\paragraph{At the definition of breadth.}
Let $x$ be the distance from the centre of a diffraction line on the scale $s=2\sin\theta/\lambda$, with $2\theta$ the scattering angle and $\lambda$ the wavelength. Each profile $f(x)$ below is even, has unit area and peaks at $x=0$. Its integral breadth, area divided by height, is $\beta=1/f(0)$; its full width at half maximum is $H$; its shape factor is $\phi=H/\beta$. With the transform $A(L)=\int f(x)e^{2\pi iLx}\,dx$, inversion at $x=0$ gives $1/\beta=\int A(L)\,dL$. The Lorentzian and the Gaussian are
\begin{equation}
f_L=\frac{1/\beta_L}{1+(\pi x/\beta_L)^2},\qquad f_G=\frac{1}{\beta_G}e^{-\pi x^2/\beta_G^2},
\label{eq:parents}
\end{equation}
with transforms $A_L=e^{-2\beta_L|L|}$ and $A_G=e^{-\pi\beta_G^2L^2}$. Setting each to half its height gives the widths $H_L=\phi_L\beta_L$ and $H_G=\phi_G\beta_G$, where $\phi_L=2/\pi=0.637$ and $\phi_G=2\sqrt{\ln2/\pi}=0.939$.

\paragraph{At the convolution.}
A Voigt profile is the convolution of $f_L$ with $f_G$, so its transform is $A_LA_G$. Convolving two Voigts adds the exponents of their transforms: $\beta_L$ adds linearly and $\beta_G$ in quadrature. The substitutions $t=\sqrt\pi\beta_GL$ and $z=\sqrt\pi x/\beta_G$ turn the inverse transform into
\begin{equation}
f=\frac{2J(z,k)}{\sqrt\pi\,\beta_G},\qquad J=\int_0^\infty e^{-t^2-2kt}\cos 2zt\,dt,\qquad k=\frac{\beta_L}{\sqrt\pi\,\beta_G}.
\label{eq:J}
\end{equation}
Completing the square at $z=0$ gives $J(0,k)=\tfrac12\sqrt\pi\,Q(k)$ with $Q(k)=e^{k^2}\operatorname{erfc}k$, hence
\begin{equation}
\beta=\frac{\beta_G}{Q(k)}=\beta_G\,\frac{e^{-k^2}}{\operatorname{erfc}k}.
\label{eq:voigt}
\end{equation}

\paragraph{At the dimensions.}
Both $\beta_L$ and $\beta_G$ are inverse lengths, so they form one independent dimensionless group, $k$. Every width is therefore $\beta_G$ times a function of $k$, and $\phi$ is a function of $k$ alone. Stretching the $x$ axis multiplies all widths by one factor and leaves $k$ and $\phi$ unchanged. To first order in $x$ the angular scale is such a stretch, with $\beta_{2\theta}=\lambda\beta/\cos\theta$ in radians.

\paragraph{At small $k$.}
Expanding $e^{-2kt}$ in \eqref{eq:J} and integrating term by term gives $Q=1-2k/\sqrt\pi+k^2+O(k^3)$. Its reciprocal yields
\begin{equation}
\beta=\beta_G+\frac{2}{\pi}\beta_L+\frac{4-\pi}{\pi^2}\frac{\beta_L^2}{\beta_G}+O(\beta_Gk^3).
\label{eq:small}
\end{equation}
A weak Lorentzian thus enters at first order with weight $2/\pi$. The sum $\beta_L+\beta_G$ would give it weight one, and the quadrature $(\beta_L^2+\beta_G^2)^{1/2}$ weight zero.

\paragraph{At large $k$.}
Now expand $e^{-t^2}$ and use $\int_0^\infty t^{2n}e^{-2kt}dt=(2n)!/(2k)^{2n+1}$. The resulting asymptotic series is $\sqrt\pi kQ=1-1/(2k^2)+3/(4k^4)+O(k^{-6})$, so
\begin{equation}
\beta=\beta_L\left[1+\frac{1}{2k^2}-\frac{1}{2k^4}+O(k^{-6})\right].
\label{eq:large}
\end{equation}
A weak Gaussian enters at second order, as $\pi\beta_G^2/(2\beta_L)$, which is $\pi$ times the correction that quadrature would give. The two limits differ in order because the exponent of $A_L$ is linear in its breadth and that of $A_G$ is quadratic.

\paragraph{At the half width.}
Let $z_h$ solve $J(z_h,k)=\tfrac12J(0,k)$. Then $H=2z_h\beta_G/\sqrt\pi$ and $\phi=2z_hQ/\sqrt\pi$. For small $k$, an integration by parts gives
\begin{equation}
J=\frac{\sqrt\pi}{2}e^{-z^2}-k\,[1-2zF(z)]+O(k^2),
\label{eq:Jsmall}
\end{equation}
where $F(z)=\int_0^\infty e^{-t^2}\sin2zt\,dt$ is Dawson's integral. Put $z_h=z_0+ck$ with $z_0=\sqrt{\ln2}$. The terms linear in $k$ fix $c=[4z_0F(z_0)-1]/(\sqrt\pi z_0)=0.533$, so that $H=H_G+cH_L$ to first order.

For large $k$, use $u=z/k$. The Lorentzian becomes $\ell=1/(1+u^2)$ and the Gaussian has variance $1/(2k^2)$, so the convolution is proportional to $\ell+\ell''/(4k^2)+O(k^{-4})$. With $\ell''(0)=-2$, $\ell'(1)=-\tfrac12$ and $\ell''(1)=\tfrac12$, the half-height point moves from $u=1$ to $u=1+3/(4k^2)$. Dividing these widths by \eqref{eq:small} and \eqref{eq:large} gives
\begin{equation}
\phi=\phi_G\,[1-bk+O(k^2)],\qquad \phi=\phi_L\left[1+\frac{1}{4k^2}+O(k^{-4})\right],
\label{eq:phi}
\end{equation}
with $b=2/\sqrt\pi-c/z_0=0.489$. Both ends of the interval from $\phi_L$ to $\phi_G$ are approached from inside.

Solved for the weaker component, \eqref{eq:phi} reads, to leading order, $\beta_L/\beta=\sqrt\pi(1-\phi/\phi_G)/b$ at the Gaussian end and $\beta_G/\beta=2[(\phi/\phi_L-1)/\pi]^{1/2}$ at the Lorentzian end. A shift of $\phi$ by one per cent into the interval therefore corresponds to $\beta_L/\beta\approx0.036$ in the first case and, through the square root, to $\beta_G/\beta\approx0.11$ in the second.

\paragraph{At the crossover.}
Three criteria locate the change of regime. The leading terms of \eqref{eq:small} and \eqref{eq:large} meet at $\beta_L=\beta_G$, that is at $k=1/\sqrt\pi=0.564$, where $\beta=1.71\,\beta_G$. The shape factor lies midway between its limits at $k=0.491$. The third criterion uses the sensitivity of the breadth, which follows from $Q'=2kQ-2/\sqrt\pi$:
\begin{equation}
w=\frac{\partial\ln\beta}{\partial\ln\beta_L}=2k^2\left(\frac{\beta}{\beta_L}-1\right),\qquad \frac{\partial\ln\beta}{\partial\ln\beta_G}=1-w.
\label{eq:w}
\end{equation}
The second relation is Euler's theorem for a homogeneous function of degree one. The limits are $w\approx2k/\sqrt\pi$ and $w\approx1-1/k^2$, and the two components have equal influence at $k=0.654$. Evaluating \eqref{eq:voigt} and \eqref{eq:w}, and solving numerically for $z_h$, gives the following values.
\begin{center}
\begin{tabular}{ccccc}
$k$ & $\beta/\beta_G$ & $\beta/\beta_L$ & $w$ & $\phi$\\
\hline
0.1 & 1.12 & 6.294 & 0.106 & 0.897\\
0.3 & 1.36 & 2.560 & 0.281 & 0.832\\
1 & 2.34 & 1.319 & 0.639 & 0.718\\
3 & 5.59 & 1.051 & 0.911 & 0.652\\
10 & 17.8 & 1.005 & 0.990 & 0.638
\end{tabular}
\end{center}
The tabulated shape factors fall with $k$ and satisfy $2/\pi<\phi<2\sqrt{\ln2/\pi}$.

\paragraph{At the pseudo-Voigt mixing parameter.}
Define $f=\eta f_L+(1-\eta)f_G$, with both components of the same width $H$ and with $0\le\eta\le1$ the Lorentzian fraction of the area. Both components fall to half height at $x=H/2$, so the sum also has width $H$. Adding the heights $\phi_L/H$ and $\phi_G/H$ with their weights gives
\begin{equation}
\phi=\eta\phi_L+(1-\eta)\phi_G,\qquad \beta=\frac{H}{\phi}=H\left(\frac{\eta_h}{\phi_L}+\frac{1-\eta_h}{\phi_G}\right),
\label{eq:pv}
\end{equation}
where $\eta_h=\eta\phi_L/\phi$ is the Lorentzian fraction of the height. The breadth is thus a harmonic mean in area fractions and an arithmetic mean in height fractions, and $\phi_L\le\phi\le\phi_G$ follows from linearity in $\eta$. To first order, $\beta$ exceeds $H/\phi_G$ by the fraction $\eta(1-\phi_L/\phi_G)$ near $\eta=0$, and falls short of $H/\phi_L$ by the fraction $(1-\eta)(\phi_G/\phi_L-1)$ near $\eta=1$. The two components supply equal heights at $\eta=\phi_G/(\phi_G+\phi_L)=0.596$.

A pseudo-Voigt with the same $H$ and $\beta$ as a given Voigt has $\eta=(\phi_G-\phi)/(\phi_G-\phi_L)$. By \eqref{eq:phi}, $\eta\approx1.52\,k$ for small $k$ and $1-\eta\approx0.526/k^2$ for large $k$.

\paragraph{At the Pearson VII exponent.}
The profile $f=\beta^{-1}[1+4(2^{1/m}-1)x^2/H^2]^{-m}$ has half height at $x=H/2$ by construction. Its area is finite for $m>\tfrac12$, and Euler's beta integral $\int_{-\infty}^{\infty}(1+v^2)^{-m}dv=\sqrt\pi\,\Gamma(m-\tfrac12)/\Gamma(m)$ gives
\begin{equation}
\beta=\frac{H\sqrt\pi\,\Gamma(m-\frac12)}{2\,\Gamma(m)\sqrt{2^{1/m}-1}}.
\label{eq:p7}
\end{equation}
With the digamma function $\psi$, the shape factor obeys
\begin{equation}
\frac{d\ln\phi}{dm}=\psi(m)-\psi(m-\tfrac12)-\frac{\ln2}{2m^2(1-2^{-1/m})}.
\label{eq:dlog}
\end{equation}
Integrating the inequality $\psi'(y)>1/y+1/(2y^2)$, valid for $y>0$, shows that the digamma difference exceeds $1/(2m)+3/(8m^2)$. The inequality $y/(1-e^{-y})<1+y$ at $y=\ln2/m$ shows that the subtracted term is less than $1/(2m)+\ln2/(2m^2)$. Since $3/8>\tfrac12\ln2$, $\phi$ rises strictly with $m$.

For large $m$, Stirling's series gives $\Gamma(m-\tfrac12)/\Gamma(m)\approx m^{-1/2}[1+3/(8m)]$, while $\sqrt{2^{1/m}-1}\approx\sqrt{\ln2/m}\,[1+\ln2/(4m)]$. At $m=1$ the profile is Lorentzian and \eqref{eq:dlog} equals $\ln2$. For small $\mu=m-\tfrac12$, write $\Gamma(\mu)=\Gamma(1+\mu)/\mu$ and use $\psi(1)-\psi(\tfrac12)=2\ln2$. The three regimes are
\begin{equation}
\phi=\begin{cases}
\phi_G\left[1-\dfrac{3-2\ln2}{8m}+O(m^{-2})\right], & m\to\infty,\\[2ex]
\phi_L\left[1+(m-1)\ln2+O((m-1)^2)\right], & m\to1,\\[1ex]
2\sqrt3\,\mu\left[1-\tfrac{14}{3}\mu\ln2+O(\mu^2)\right], & m\to\tfrac12.
\end{cases}
\label{eq:p7lim}
\end{equation}
Thus $\phi_L\le\phi<\phi_G$ holds for $m\ge1$, whereas $\tfrac12<m<1$ gives $\phi<2/\pi$, with $\beta/H$ diverging as $m\to\tfrac12$. The shape factor lies midway between $\phi_L$ and $\phi_G$ at $m=1.66$. Matching \eqref{eq:p7lim} to \eqref{eq:phi} gives $m\approx(3-2\ln2)/(8bk)$ for small $k$ and $m-1\approx1/(4k^2\ln2)$ for large $k$.

\paragraph{At the wings.}
Far from the centre, convolution with a Gaussian leaves the leading term of the Lorentzian unchanged, so a Voigt decays as $H_L/(2\pi x^2)$. In \eqref{eq:Jsmall} this wing is the term $k/(2z^2)$. For small $k$ it overtakes the Gaussian core at the large root of $z^2e^{-z^2}=k/\sqrt\pi$, which recedes as $\sqrt{\ln(1/k)}$ when $k\to0$. The pseudo-Voigt wing is $\eta H/(2\pi x^2)$. For matched $H$ and $\beta$, its ratio to the Voigt wing tends to $1$ as $k\to\infty$ and to $bz_0\phi_G/(\phi_G-\phi_L)=1.26$ as $k\to0$.

Restricting an isolated line on zero background to $|x|\le X$ keeps its height and lowers its area, and hence its breadth, by a fraction $\Delta$. Integrating the wings gives, to leading order in large $X$,
\begin{equation}
\Delta_V=\frac{H_L}{\pi X},\qquad \Delta_{pV}=\frac{\eta H}{\pi X},\qquad
\Delta_{VII}=\frac{2\phi\,(H/X)^{2m-1}}{(2m-1)\,[4(2^{1/m}-1)]^m}.
\label{eq:loss}
\end{equation}
Equal $H$ and $\beta$ therefore do not imply equal truncation losses.

\paragraph{At the 110 line of ball-milled iron.}
Model the powder as body-centred cubic crystallites that diffract kinematically, without instrumental broadening. Each crystallite consists of columns normal to the reflecting planes, with lengths $\Lambda$ assumed to have the density $p=(2/D)e^{-2\Lambda/D}$. The volume-weighted mean length $\langle\Lambda^2\rangle/\langle\Lambda\rangle$ is then $D$. The overlap of the columns with their copies shifted by $L$ is $\langle\Lambda\rangle^{-1}\int_{|L|}^\infty(\Lambda-|L|)\,p\,d\Lambda=e^{-2|L|/D}$, a Lorentzian transform.

Each column also carries a uniform longitudinal strain, independent of its length and normally distributed with zero mean and standard deviation $\varepsilon$. To first order in strain, the line positions about the reflection at $s$ then have standard deviation $s\varepsilon$. Comparison with \eqref{eq:parents} gives
\begin{equation}
\beta_L=\frac1D,\qquad \beta_G=\sqrt{2\pi}\,s\varepsilon,\qquad k=\frac{1}{\sqrt2\,\pi Ds\varepsilon}.
\label{eq:model}
\end{equation}
Size, order and strain fix the shape through the single product $Ds\varepsilon$. Let the strain arise from a uniaxial stress along $[110]$ with standard deviation $\sigma$. Hooke's law for a cubic crystal gives $\varepsilon=\sigma/Y$, with
\begin{equation}
\frac1Y=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}}.
\end{equation}
The compiled values for iron at 300 K (Sha 2006), $C_{11}=232.2$ GPa, $C_{12}=135.6$ GPa and $C_{44}=117$ GPa, give $Y=221$ GPa. Assume a lattice parameter $a=0.29$ nm, $D=15$ nm and $\sigma=1$ GPa; the results that follow are the model's.

Here $s=\sqrt2/a=4.88$ nm$^{-1}$ and $\varepsilon=0.452$ per cent, so $\beta_L=0.0667$ nm$^{-1}$, $\beta_G=0.0553$ nm$^{-1}$ and $k=0.680$. Equation \eqref{eq:voigt} gives $\beta=0.104$ nm$^{-1}$, and the half-height condition gives $H=0.0783$ nm$^{-1}$ and $\phi=0.755$. For $\lambda=0.18$ nm the line lies at $2\theta=52.1$ degrees with $\beta_{2\theta}=1.19$ degrees.

The line is in the crossover region, with $w=0.512$. Equality $\beta_L=\beta_G$ would be reached at $D=18.1$ nm for the same stress, or at $\sigma=1.21$ GPa for the same size. The linear sum overestimates $\beta$ by 18 per cent and quadrature underestimates it by 16 per cent. The three terms of \eqref{eq:small} are 1.1 per cent high, and the first two of \eqref{eq:large} are 34 per cent high.

The plot below compares these four approximations with the exact breadth \eqref{eq:voigt}, in units of $\beta_G$, as $k$ runs through the crossover; the model's 110 line is marked at $k=0.680$. The linear sum lies above the exact curve throughout, and quadrature lies below it. Each truncated series joins the exact curve at its own end of the range, and at the marked line the small-$k$ series is much the closer of the two.

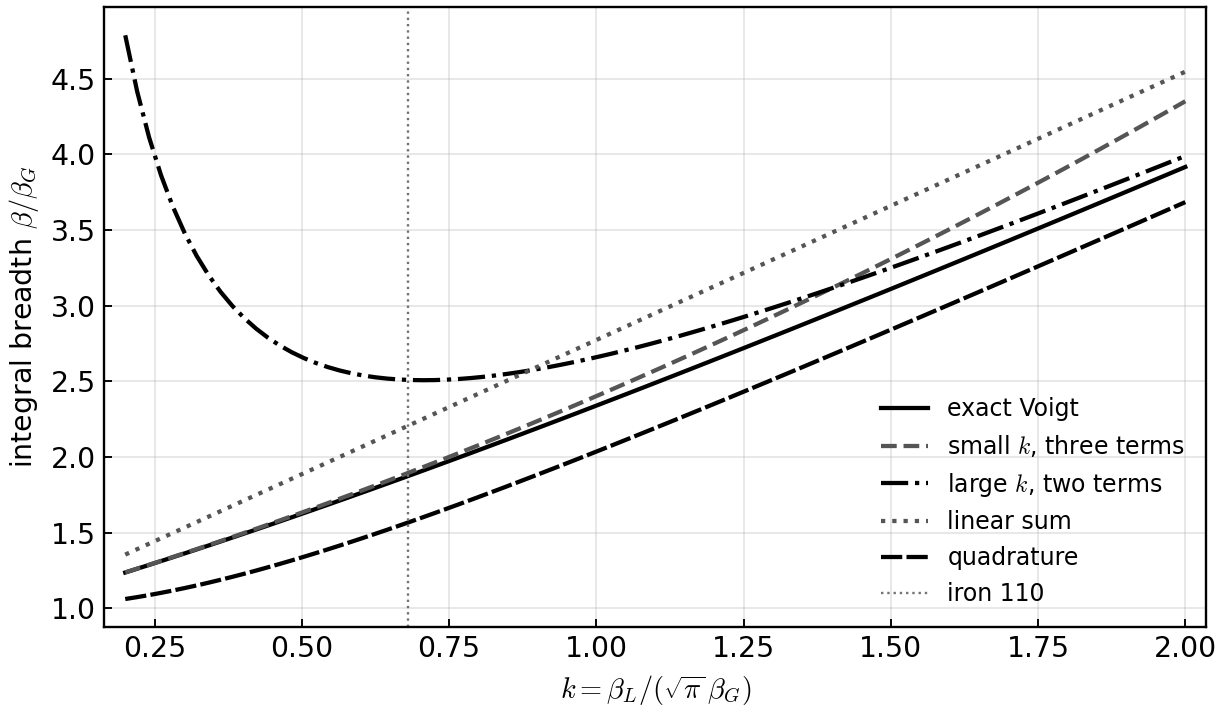

The same $H$ and $\beta$ belong to a pseudo-Voigt with $\eta=0.607$, or $\eta_h=0.512$, and to a Pearson VII with $m=1.43$. For a window $X=5\,H$, \eqref{eq:loss} gives losses of 3.5 per cent for the Voigt, 3.9 per cent for the pseudo-Voigt and 1.1 per cent for the Pearson VII.

\paragraph{At the higher orders.}
Along one direction, at fixed $D$ and $\varepsilon$, inserting \eqref{eq:model} into \eqref{eq:large} and \eqref{eq:small} gives
\begin{equation}
\beta\approx\frac1D+\pi^2D\varepsilon^2s^2\quad(Ds\varepsilon\ll1),\qquad
\beta\approx\sqrt{2\pi}\,\varepsilon s+\frac{2}{\pi D}\quad(Ds\varepsilon\gg1).
\end{equation}
The curve $\beta(s)$ starts with zero slope at $1/D$, while its linear asymptote has the intercept $2/(\pi D)$. Reading that intercept as an inverse size returns $\pi D/2=23.6$ nm. The model's 220 line has $k=0.340$ and $\beta=0.156$ nm$^{-1}$. A straight line through the 110 and 220 breadths has the intercept $2\beta_{110}-\beta_{220}$, whose inverse, 19.6 nm, lies between $D$ and $\pi D/2$.